# Standing-wave contrast in an absorbing resist

In a resist exposed over a reflecting coating, the standing wave leaves more inhibitor at the nodes than at the antinodes. The greatest difference follows from one number, the antinode-to-node intensity ratio $r$, if every adjacent pair of planes has the same $r$. This page drops that assumption by letting the resist absorb.

## The result with one fixed ratio

Let $m$ be the fraction of the light-sensitive component (an inhibitor or a photoacid generator) that is still unconverted. Conversion is first order, with rate constant $C$ per unit dose, and the component does not move during exposure:

$$m=e^{-CE}.$$

The dose $E$ is the local intensity, proportional to the squared electric field, integrated over time. Write $x=CE_\text{node}$. The antinode then has $CE=rx$ with $r>1$, and the difference is

$$D(x,r)=e^{-x}-e^{-rx},\qquad \frac{\partial D}{\partial x}=e^{-x}\left(re^{-(r-1)x}-1\right).$$

The derivative is positive at small $x$, vanishes once, and is negative afterwards. The maximum is therefore

$$x^*=\frac{\ln r}{r-1},\qquad D^*=r^{-1/(r-1)}\left(1-\frac1r\right),$$

and further exposure reduces the difference.

## Where the assumption enters

The step from $x$ to $rx$ uses the ratio. To find $r$, take light at normal incidence and let $z$ be the height above the coating. The coating has intensity reflectance $R$, defined for light arriving from inside the resist, and reflection phase $\varphi$. With wavenumber $k=2\pi n/\lambda$ in the resist and no absorption, the intensity relative to that of the downward wave is

$$J(z)=1+R+2\sqrt R\cos(2kz+\varphi).$$

Antinodes have cosine $+1$ and nodes have cosine $-1$, so every pair has

$$r_0=q^2,\qquad q=\frac{1+\sqrt R}{1-\sqrt R}.$$

Reflection at the top of the resist changes the strength of the downward wave. The upward wave scales with it, so $r_0$ stays the same.

**The assumption is that the resist is transparent.** It keeps the strength of each wave the same at all heights, and hence gives all pairs the same ratio.

## First correction: a constant absorption coefficient

Now let the intensity of a travelling wave fall as $e^{-\alpha s}$ over a path $s$. Keep $\alpha$ constant during exposure, so that each pair still has a ratio fixed in time. Going up from the coating, the downward wave gets stronger and the upward wave gets weaker. Relative to the downward intensity at $z=0$,

$$J(z)=e^{\alpha z}+Re^{-\alpha z}+2\sqrt R\cos(2kz+\varphi).$$

The extrema satisfy

$$\sin(2kz+\varphi)=\frac{\alpha\left(e^{\alpha z}-Re^{-\alpha z}\right)}{4k\sqrt R}.$$

They are displaced from the planes of cosine $\pm1$ by a distance of order $\alpha$. This changes the intensity at the extrema by order $\alpha^2$, because the cosine is stationary there and the slope of the other terms is itself of order $\alpha$. To first order the old planes can be kept.

For an antinode at $z_a$ and an adjacent node at $z_n$,

$$r=\left(\frac{e^{\alpha z_a/2}+\sqrt R\,e^{-\alpha z_a/2}}{e^{\alpha z_n/2}-\sqrt R\,e^{-\alpha z_n/2}}\right)^2.$$

Expanding the logarithm to first order in $\alpha$ gives

$$\delta\ln r=\alpha\left(\frac{z_a}{q}-q\,z_n\right).$$

The correction depends on which plane is on top:

- **Node above antinode:** $z_n>z_a$ and $q>1$, so the ratio falls.
- **Antinode above node:** the ratio rises if $z_a>r_0z_n$ and falls if $z_a<r_0z_n$.

### From the ratio to the difference

At the maximum $\partial D/\partial x=0$, so a shift of $x^*$ does not contribute to first order. What remains is the explicit dependence on $r$:

$$\frac{dD^*}{d\ln r}=r\,x^*e^{-rx^*}=x^*e^{-x^*},$$

where the last step uses $re^{-rx^*}=e^{-x^*}$. Dividing by $D^*=e^{-x^*}(1-1/r)$ gives the first correction:

$$\boxed{\frac{\delta D^*}{D^*}=\frac{r_0\ln r_0}{(r_0-1)^2}\;\alpha\left(\frac{z_a}{q}-q\,z_n\right)}$$

The same formula holds when the whole film receives one common exposure, chosen to give the node dose $x^*$ of the transparent film. Absorption then moves each node dose away from its own optimum by an amount of order $\alpha$. Because $D$ is flat at the optimum, this costs only order $\alpha^2$.

## Size for an ArF resist on a 1 percent coating

The reflectance is $R$ = 1 percent. In the transparent film this gives:

- intensity ratio $r_0$ = 1.49
- optimum node dose $x^*$ = 0.813
- greatest difference $D^*$ = 0.147

The other parameters belong to a model resist and are assumed:

- vacuum wavelength 193 nm
- refractive index 1.7
- absorption coefficient 0.001 nm⁻¹
- film thickness 100 nm
- reflection phase $\varphi=0$, which puts an antinode at the coating

Adjacent planes are $d=\lambda/(4n)$ = 28.4 nm apart, so $\alpha d$ = 0.0284. The film holds antinodes at $0$ and $2d$ and nodes at $d$ and $3d$, which form three adjacent pairs. The prefactor $r_0\ln r_0/(r_0-1)^2$ is 2.46.

The table gives the change of the difference relative to the transparent film, in percent. The last two columns use the full $J(z)$ at its true extrema. In the first of these each pair has its own optimum dose, and in the second all pairs share the common exposure.

| Antinode | Node | First order | Full, own optimum | Full, common exposure |
|---|---|---:|---:|---:|
| $0$ | $d$ | -8.5 | -8.4 | -8.4 |
| $2d$ | $d$ | 2.9 | 3.1 | 3.0 |
| $2d$ | $3d$ | -14.2 | -13.8 | -14.1 |

In all three rows the first-order value lies within one percentage point of both full values.

The three pairs fan out from zero as absorption grows, and each full curve gradually rises above its first-order line. Plotted is the change of the greatest difference relative to the transparent film against $\alpha$, with each pair at its own optimum dose. The reflectance of 1 percent, the wavelength of 193 nm, the refractive index of 1.7 and the phase $\varphi=0$ are held fixed.

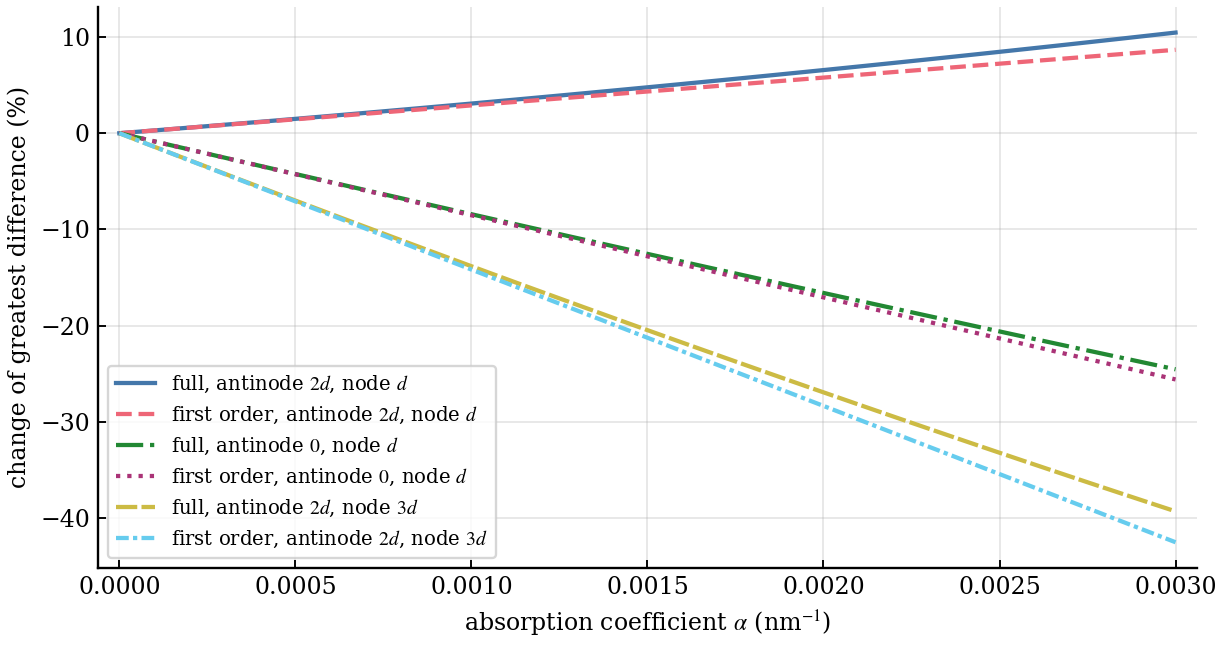

The middle pair gains contrast because its antinode is on top and $z_a/z_n=2$ exceeds $r_0$. The other two pairs lose contrast because their nodes are on top. The largest correction belongs to the uppermost pair, where the greatest difference drops from 0.147 to 0.126.

For this model, then, a single $r_0$ does not describe all pairs: absorption changes the greatest difference by 2.9 to -14.2 percent, depending on the pair. To treat a particular pair, insert its own $r$ into the formulas for $x^*$ and $D^*$. They remain valid for each pair as long as $\alpha$ stays constant during exposure.